# Silicon conductivity for minimum slow-wave attenuation: an inverse problem

## 1. Model and conventions

- Layers along $x$: a perfectly conducting ground plane at $x=0$, silicon for $0<x<h$, oxide for $h<x<D$ with $D=b+h$, and a perfectly conducting strip at $x=D$.
- The strip has width $w\gg D$. Fields are taken independent of $y$; edge fields are left out.
- The oxide is lossless, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- The silicon has permittivity $\varepsilon_s$ and a real, frequency-independent conductivity $\sigma$, uniform up to the interface. Both layers have permeability $\mu_0$.
- Fields vary as $e^{j\omega t-\gamma z}$ with $\gamma=\alpha+j\beta$. The attenuation $\alpha$ refers to the amplitude.
- The characteristic impedance is $Z_c=V/I$, with $V$ the strip-to-ground voltage at fixed $z$ and $I$ the strip current. Its phase is $\varphi=\arg Z_c$.

## 2. Data

Three lines A, B and C have $b=$ 1.00 µm of silicon dioxide on $h=$ 100 µm of silicon and are driven at 500 MHz. They share the same oxide and differ in $\sigma$. The readings are made for the exercise and rounded, so the inferred parameters belong to the model lines.

One phase constant, $\beta=$ 208 rad/m, applies to all three.

| Line | $\alpha$ (Np/m) | $\varphi$ (rad) |
|---|---|---|
| A | 4.86 | 0.020 |
| B | 2.49 | −0.001 |
| C | 4.79 | −0.020 |

The standard errors are independent: 1 rad/m in $\beta$, 2 % in each $\alpha$, 0.001 rad in each $\varphi$, 1 % in $b$ and 1 % in $h$. The frequency is taken as error-free.

**Find**, with errors: $\varepsilon_r$; the conductivity $\sigma_{\rm opt}$ that minimises $\alpha$; the minimum $\alpha_{\min}$; and $\sigma$ for each line.

## 3. Forward problem

**Fields.** Take a transverse magnetic wave with $H_y=H(x)$. Define $\eta_1=j\omega\varepsilon$ in the oxide and $\eta_2=\sigma+j\omega\varepsilon_s$ in the silicon. In layer $i$, Maxwell's equations give

$$E_x=\frac{\gamma H}{\eta_i},\qquad E_z=\frac{H'}{\eta_i},\qquad H''=k_i^2H,\qquad k_i^2=j\omega\mu_0\eta_i-\gamma^2 .$$

$E_z$ vanishes on both metals, so $H\propto\cosh k_2x$ in the silicon and $H\propto\cosh k_1(D-x)$ in the oxide. Continuity of $H$ and $E_z$ at $x=h$ requires

$$\frac{k_1}{\eta_1}\tanh k_1b+\frac{k_2}{\eta_2}\tanh k_2h=0. \tag{1}$$

Put $T_1=\tanh(k_1b)/(k_1b)$ and $T_2=\tanh(k_2h)/(k_2h)$. Inserting $k_i^2$ turns (1) into

$$\gamma^2=j\omega\mu_0\,\frac{bT_1+hT_2}{bT_1/\eta_1+hT_2/\eta_2}. \tag{2}$$

With $V=-\int_0^D E_x\,\mathrm dx$ and $I=-wH(D)$,

$$Z_c=\frac{\gamma\cosh k_1b}{w}\left(\frac{bT_1}{\eta_1}+\frac{hT_2}{\eta_2}\right). \tag{3}$$

**Weak-loss slow-wave regime.** Follow the mode with $\gamma\to0$ as $\omega\to0$, under the premises

$$\frac{\omega\varepsilon h}{\sigma b}\ll1,\qquad \omega\mu_0\sigma h^2\ll1,\qquad \frac{\omega\varepsilon_s}{\sigma}\ll1,\qquad \beta D\ll1 .$$

To first order in $\omega$, $T_1=\cosh k_1b=1$ and $T_2=1-j\omega\mu_0\sigma h^2/3$. The numerator of the fraction in (2) becomes $D(1-j\delta_L)$ and its denominator $(b/j\omega\varepsilon)(1+j\delta_T)$, where

$$\delta_L=\frac{\omega\mu_0\sigma h^3}{3D},\qquad \delta_T=\frac{\omega\varepsilon h}{\sigma b}. \tag{4}$$

In terms of the inductance $L=\mu_0D/w$ and capacitance $C=\varepsilon w/b$ per unit length,

$$\gamma^2=-\omega^2LC\,\frac{1-j\delta_L}{1+j\delta_T},\qquad Z_c^2=\frac LC\,(1-j\delta_L)(1+j\delta_T).$$

Taking square roots to the same order gives the three observables:

$$\beta=\omega\sqrt{\frac{\mu_0\varepsilon D}{b}},\qquad \alpha=\frac\beta2(\delta_T+\delta_L),\qquad \varphi=\frac12(\delta_T-\delta_L). \tag{5}$$

**The two losses.**

- Transverse: the current charging the oxide crosses the silicon. Thus $\delta_T=\omega C\,h/(\sigma w)$, which falls as $\sigma$ rises.
- Longitudinal: the magnetic flux induces $E_z\approx j\omega\mu_0Hx$ in the silicon. Equating $\tfrac12w\sigma\int_0^h|E_z|^2\mathrm dx$ to $\tfrac12R|I|^2$ gives $R=\omega^2\mu_0^2\sigma h^3/(3w)$. Thus $\delta_L=R/(\omega L)$, which rises with $\sigma$.

## 4. The optimum

In (5), $\beta$ does not depend on $\sigma$, and by (4) neither does the product $\delta_L\delta_T$. A sum of two positive terms with fixed product is least when they are equal. Setting $\delta_L=\delta_T$ gives

$$\boxed{\sigma_{\rm opt}=\frac1h\sqrt{\frac{3\varepsilon(b+h)}{\mu_0b}},\qquad \alpha_{\min}=\frac{\omega^2\mu_0\varepsilon h^2}{\sqrt3\,b}} \tag{6}$$

Define $u=\ln(\sigma/\sigma_{\rm opt})$ and $\delta_0=\alpha_{\min}/\beta$. Then $\delta_L=\delta_0e^{u}$ and $\delta_T=\delta_0e^{-u}$, so

$$\alpha=\alpha_{\min}\cosh u,\qquad \varphi=-\delta_0\sinh u. \tag{7}$$

Consequences within this regime:

- $\alpha$ is even in $u$: the conductivities $\sigma$ and $\sigma_{\rm opt}^2/\sigma$ give the same attenuation.
- $\sigma_{\rm opt}$ does not depend on $\omega$, so an attenuation reading at a second frequency leaves this ambiguity in place.
- $\varphi$ is odd in $u$: positive below the optimum, zero at it, negative above it.

## 5. Inversion

**Step 1: the stack.** Solve the first of (5) for $\varepsilon$ and insert it in (6):

$$\varepsilon=\frac{\beta^2b}{\omega^2\mu_0D},\qquad \sigma_{\rm opt}=\frac{\sqrt3\,\beta}{\omega\mu_0h},\qquad \alpha_{\min}=\frac{\beta^2h^2}{\sqrt3\,D}. \tag{8}$$

The optimum therefore follows from $\beta$ and the geometry, without any loss reading. The data give $\varepsilon_r=$ 3.90, $\sigma_{\rm opt}=$ 9.13 S/cm, $\alpha_{\min}=$ 2.47 Np/m and $\delta_0=$ 0.0119. The phase velocity is below the vacuum speed of light by the factor $\sqrt{\varepsilon_rD/b}=$ 19.8.

**Step 2: the conductivities.** Equations (7) offer two routes to $\sigma=\sigma_{\rm opt}e^u$:

$$u=\pm\operatorname{arcosh}\frac{\alpha}{\alpha_{\min}},\qquad u=-\operatorname{arsinh}\frac{\varphi}{\delta_0}. \tag{9}$$

| Line | $\alpha/\alpha_{\min}$ | Lower root from $\alpha$ (S/cm) | Upper root from $\alpha$ (S/cm) | $\sigma$ from $\varphi$ (S/cm) |
|---|---|---|---|---|
| A | 1.965 | 2.50 | 33.4 | 2.51 |
| B | 1.007 | 8.12 | 10.3 | 9.93 |
| C | 1.937 | 2.54 | 32.8 | 33.2 |

**Step 3: the branch.** The positive phase of A selects its lower root; the negative phase of C selects its upper root. The attenuations of A and C agree within their errors, yet their conductivities differ by a factor of 13.1. The phase of B lies one standard error from zero, which leaves its branch unsettled.

The attenuation $\alpha$ from (7) is plotted against $u=\ln(\sigma/\sigma_{\rm opt})$ for this stack at 500 MHz, with its transverse and longitudinal parts, which are equal at the minimum, where $\sigma=$ 9.13 S/cm. The points are the readings of A, B and C, from left to right, each placed at the $u$ given by its phase. A and C lie at nearly the same height on opposite branches, while B lies in the flat minimum, where $\alpha$ hardly changes with $\sigma$.

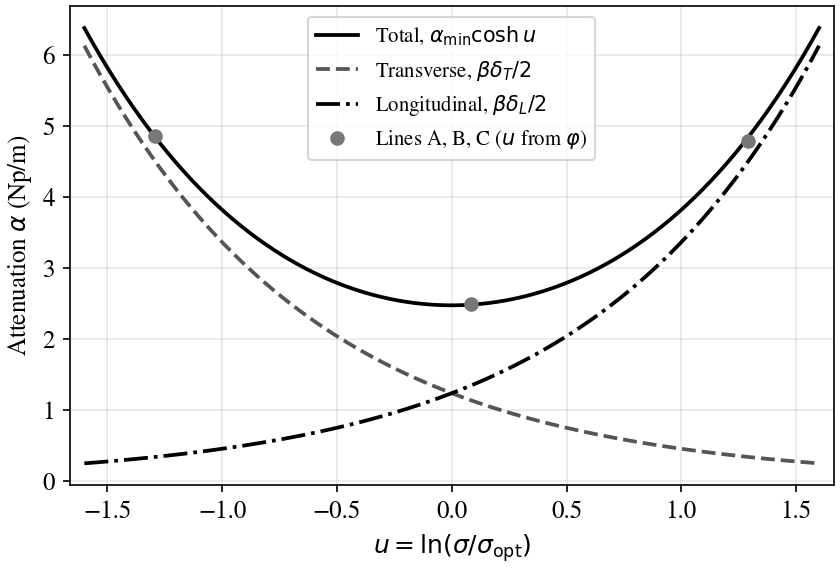

## 6. How the errors carry through

**Rule.** If a result changes by $\sum_kc_k\,\mathrm dX_k$ when independent data $X_k$ change, its variance is $\sum_kc_k^2s_k^2$ to first order, with $s_k$ the standard error of $X_k$. All terms in the same datum are collected before squaring.

**Stack parameters.** Put $r=h/D$, so that $\mathrm d\ln D=r\,\mathrm d\ln h+(1-r)\,\mathrm d\ln b$. Logarithmic differentiation of (8) gives

$$\begin{aligned}
\mathrm d\ln\varepsilon&=2\,\mathrm d\ln\beta+r\,\mathrm d\ln b-r\,\mathrm d\ln h,\\
\mathrm d\ln\sigma_{\rm opt}&=\mathrm d\ln\beta-\mathrm d\ln h,\\
\mathrm d\ln\alpha_{\min}&=2\,\mathrm d\ln\beta+(2-r)\,\mathrm d\ln h-(1-r)\,\mathrm d\ln b .
\end{aligned} \tag{10}$$

The relative errors are 1.7 % in $\varepsilon$, 1.1 % in $\sigma_{\rm opt}$ and 1.4 % in $\alpha_{\min}$. The oxide thickness drops out of $\sigma_{\rm opt}$ because $\beta$ already fixes the combination $\varepsilon D/b$.

**Attenuation route.** The first of (7) gives $\tanh u\,\mathrm du=\mathrm d\ln\alpha-\mathrm d\ln\alpha_{\min}$. Use $\mathrm d\ln\sigma=\mathrm d\ln\sigma_{\rm opt}+\mathrm du$ and (10), with $q=\coth u$:

$$\mathrm d\ln\sigma=q\,\mathrm d\ln\alpha+(1-2q)\,\mathrm d\ln\beta-[1+q(2-r)]\,\mathrm d\ln h+q(1-r)\,\mathrm d\ln b. \tag{11}$$

**Phase route.** The second of (7) gives $\mathrm du=-\mathrm d\varphi/(\delta_0\cosh u)-t\,\mathrm d\ln\delta_0$, with $t=\tanh u$. Since $\mathrm d\ln\delta_0=\mathrm d\ln\alpha_{\min}-\mathrm d\ln\beta$,

$$\mathrm d\ln\sigma=-\frac{\mathrm d\varphi}{\delta_0\cosh u}+(1-t)\,\mathrm d\ln\beta-[1+t(2-r)]\,\mathrm d\ln h+t(1-r)\,\mathrm d\ln b. \tag{12}$$

**Error budget.** The entries are the magnitudes of the contributions to the relative error of $\sigma$, in percent. The total is their sum in quadrature.

| Line, route | $\alpha$ or $\varphi$ | $\beta$ | $h$ | $b$ | Total |
|---|---|---|---|---|---|
| A, attenuation | 2.32 | 1.60 | 0.17 | 0.01 | 2.8 |
| A, phase | 4.30 | 0.89 | 0.13 | 0.01 | 4.4 |
| B, phase | 8.38 | 0.44 | 1.08 | 0 | 8.5 |
| C, attenuation | 2.34 | 0.64 | 2.18 | 0.01 | 3.3 |
| C, phase | 4.30 | 0.07 | 1.87 | 0.01 | 4.7 |

For A and C the attenuation route has the smaller error, and its values are adopted. The error in $h$ matters less for A than for C: the two terms in its coefficient have opposite signs for $u<0$ and the same sign for $u>0$.

**Near the optimum.** As $u\to0$, $q$ diverges and (11) cannot be used. For B the ratio $\alpha/\alpha_{\min}$ exceeds 1 by 0.68 %, less than its own relative error of 2.4 %. Raising the ratio by one standard error and applying (9) gives the bound $|u|\le$ 0.25. At the central $\sigma_{\rm opt}$ this is the interval from 7.1 to 11.7 S/cm.

Since $\cosh u\approx1+u^2/2$, a relative error $s$ in the ratio hides offsets up to $|u|\approx\sqrt{2s}$. The phase is linear in $u$ there, and (12) stays finite. The phase value is adopted for B; it lies inside the interval.

## 7. Checks

**Without the thicknesses.** Eliminating $u$ from (7) gives a second estimate of the minimum from each line, together with its differential:

$$\hat\alpha=\sqrt{\alpha^2-\beta^2\varphi^2},\qquad \hat\alpha\,\mathrm d\hat\alpha=\alpha^2\,\mathrm d\ln\alpha-\beta^2\varphi^2\,\mathrm d\ln\beta-\beta^2\varphi\,\mathrm d\varphi .$$

The values in Np/m are 2.5 ± 0.4 for A, 2.48 ± 0.05 for B and 2.4 ± 0.4 for C. Each agrees with $\alpha_{\min}$ from (8) within its error.

**Premises.** Take $\varepsilon_s/\varepsilon_0=$ 11.7, the compiled static value for silicon (Ioffe Institute). Over the three lines the largest values are $\delta_T=$ 0.043 (A), $\omega\mu_0\sigma h^2=$ 0.13 (C) and $\omega\varepsilon_s/\sigma=$ 0.0013 (A). For all three, $\beta D=$ 0.021.

**Unexpanded equations.** Insert the adopted parameters in (2) and iterate, starting from $\gamma=j\beta$ in $T_1$ and $T_2$. Equation (3) then gives the phase.

| Line | $\beta$ (rad/m) | $\alpha$ (Np/m) | $\varphi$ (rad) |
|---|---|---|---|
| A | 207.8 | 4.851 | 0.0201 |
| B | 207.9 | 2.480 | -0.0010 |
| C | 207.8 | 4.778 | -0.0197 |

Every reading is reproduced within its standard error. The entries differ from the first-order values (5) by less than a third of that error.

## 8. Results

- Oxide: $\varepsilon_r=$ 3.90 ± 0.07.
- Optimum: $\sigma_{\rm opt}=$ 9.13 ± 0.10 S/cm, with $\alpha_{\min}=$ 2.47 ± 0.03 Np/m at 500 MHz.
- Line A: $\sigma=$ 2.50 ± 0.07 S/cm; transverse loss dominates.
- Line B: $\sigma=$ 9.9 ± 0.8 S/cm; its attenuation equals the minimum within error.
- Line C: $\sigma=$ 32.8 ± 1.1 S/cm; longitudinal loss dominates.
- Tolerance: by (7), $\alpha\le(1+p)\,\alpha_{\min}$ for $|u|\le\operatorname{arcosh}(1+p)$. An allowed excess of $p=$ 10 % admits conductivities from 5.9 to 14.2 S/cm.